Dear colleague,

Treating a scalar coupling as weak misplaces lines at second order in the coupling. Two spins show the displacement in closed form; three also show a splitting by total spin.

**Premises.** Take two groups, A and X, of magnetically equivalent spin-1/2 nuclei of one isotope in an isotropic liquid. In frequency units,

$$H=\nu_A\hat F_{Az}+\nu_X\hat F_{Xz}+J\hat F_{Az}\hat F_{Xz}+\tfrac J2\left(\hat F_A^+\hat F_X^-+\hat F_A^-\hat F_X^+\right),$$

with $\Delta=\nu_A-\nu_X$ and $0<J\ll\Delta$. The group spins $F_A,F_X$ are conserved. Intensities are squared matrix elements of $\hat F_A^-+\hat F_X^-$, with population differences taken equal. Couplings within a group commute with this operator and with $H$, so they move no line. Weak coupling drops the last, flip-flop term, leaving eigenstates $|m_A,m_X\rangle$ and A lines at $\nu_A+Jm_X$.

**General statement.** Put $P=F_A(F_A+1)-m_A^2$ and $Q=F_X(F_X+1)-m_X^2$. The flip-flop term connects $|m_A,m_X\rangle$ to $|m_A\mp1,m_X\pm1\rangle$, with squared elements $J^2(P\pm m_A)(Q\mp m_X)/4$ and energy denominators $\pm\Delta+O(J)$. Second-order perturbation theory gives

$$E^{(2)}=\frac{J^2}{2\Delta}\,(m_AQ-m_XP).$$

The A line $m_A\leftrightarrow m_A-1$ therefore moves by

$$\delta=\frac{J^2}{2\Delta}\left[Q+(2m_A-1)m_X\right].$$

**Solvable model.** Take a single A spin and put $K=F_X+\tfrac12$, $M=m_A+m_X$. States with $|M|=K$ stay unmixed. The others pair up as $|\pm\tfrac12,M\mp\tfrac12\rangle$, in blocks

$$H_M=\nu_XM-\frac J4+\frac12\begin{pmatrix}\Delta+JM&J\sqrt{K^2-M^2}\\J\sqrt{K^2-M^2}&-\Delta-JM\end{pmatrix}.$$

Their eigenvalues are

$$E_\pm(M)=\nu_XM-\frac J4\pm\frac{R_M}2,\qquad R_M=\sqrt{\Delta^2+2\Delta JM+J^2K^2}.$$

The complex zeros of $R_M^2$ lie at $|J|=\Delta/K$, so the expansion in $J$ converges for $JK<\Delta$. Its quadratic term, $\pm J^2(K^2-M^2)/(4\Delta)$, equals $E^{(2)}$ at $m_A=\pm\tfrac12$.

*Two spins, AX* ($K=1$). The four lines lie at $(\nu_A+\nu_X)/2\pm R_0/2\pm J/2$, with independent signs. Each doublet keeps its spacing $J$ and moves outward by

$$s=\frac{R_0-\Delta}2\simeq\frac{J^2}{4\Delta}.$$

The $M=0$ states mix through an angle $\theta$ with $\sin2\theta=J/R_0$. The intensities become $(\cos\theta\pm\sin\theta)^2=1\pm J/R_0\simeq1\pm J/\Delta$, the inner lines being stronger. This lean is of first order.

*Three spins, AX₂.* This is the smallest system with two values of $F_X$, namely 0 and 1. The central A line stays at $\nu_A$ for $F_X=0$, but lies at $E_+(\tfrac12)-E_-(-\tfrac12)$ for $F_X=1$ ($K=\tfrac32$). It splits by

$$d=\frac{R_{1/2}+R_{-1/2}}2-\Delta\simeq\frac{J^2}{\Delta},$$

in agreement with $\delta$ at $Q=2$, $m_X=0$.

**Numbers.** For your diethyl ether spectra, take a model ethyl group A₂X₃, with A the methylene protons. I assume $J=$ 7 Hz, a shift difference of 2.3 ppm and $\gamma/2\pi=$ 42.6 MHz/T; the results belong to this model. Then $\Delta$ is 98 Hz at 1 T and 1146 Hz at 11.7 T.

The methylene lines come from $F_A=1$, with $F_X=\tfrac32$ or $\tfrac12$. At $m_X=\pm\tfrac12$ these two sectors differ in $Q$ by 3, so corresponding lines separate by $d_{\rm Et}\simeq3J^2/(2\Delta)$. I obtain the full $d_{\rm Et}$ for $m_A=1\leftrightarrow0$, $m_X=\tfrac12$ by numerically diagonalising both sectors, of dimensions 12 and 6. The other rows use the closed forms with the same $J$ and $\Delta$.

| Quantity | 1 T, full | 1 T, leading order | 11.7 T, full | 11.7 T, leading order |
|---|---|---|---|---|
| AX shift $s$ (Hz) | 0.1249 | 0.1250 | 0.01069 | 0.01069 |
| AX lean $J/R_0$ | 0.07126 | 0.07144 | 0.006106 | 0.006106 |
| AX₂ splitting $d$ (Hz) | 0.4995 | 0.5001 | 0.04274 | 0.04274 |
| Ethyl splitting $d_{\rm Et}$ (Hz) | 0.8142 | 0.7502 | 0.06469 | 0.06412 |

Weak coupling sets every entry to zero, whereas the leading terms fall inversely with the field. The full ethyl splitting exceeds its second-order value by 8.5% at 1 T and by 0.90% at 11.7 T.

The inverse fall with the field appears as a slope of $-1$ on the logarithmic axes of the figure, which shows the full $s$, $d$ and $d_{\rm Et}$ for $J=$ 7 Hz and a shift difference of 2.3 ppm. The AX shift and the AX₂ splitting keep close to this slope throughout. The ethyl splitting merges with its second-order value $3J^2/(2\Delta)$ at high field, but rises above it as the field is lowered and $J/\Delta$ grows.

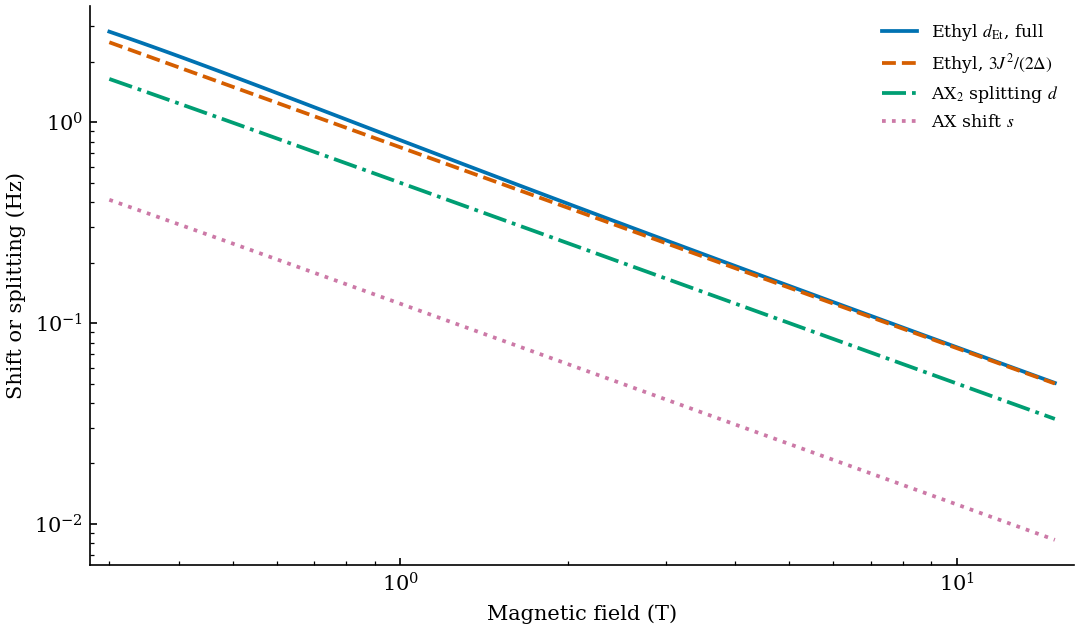

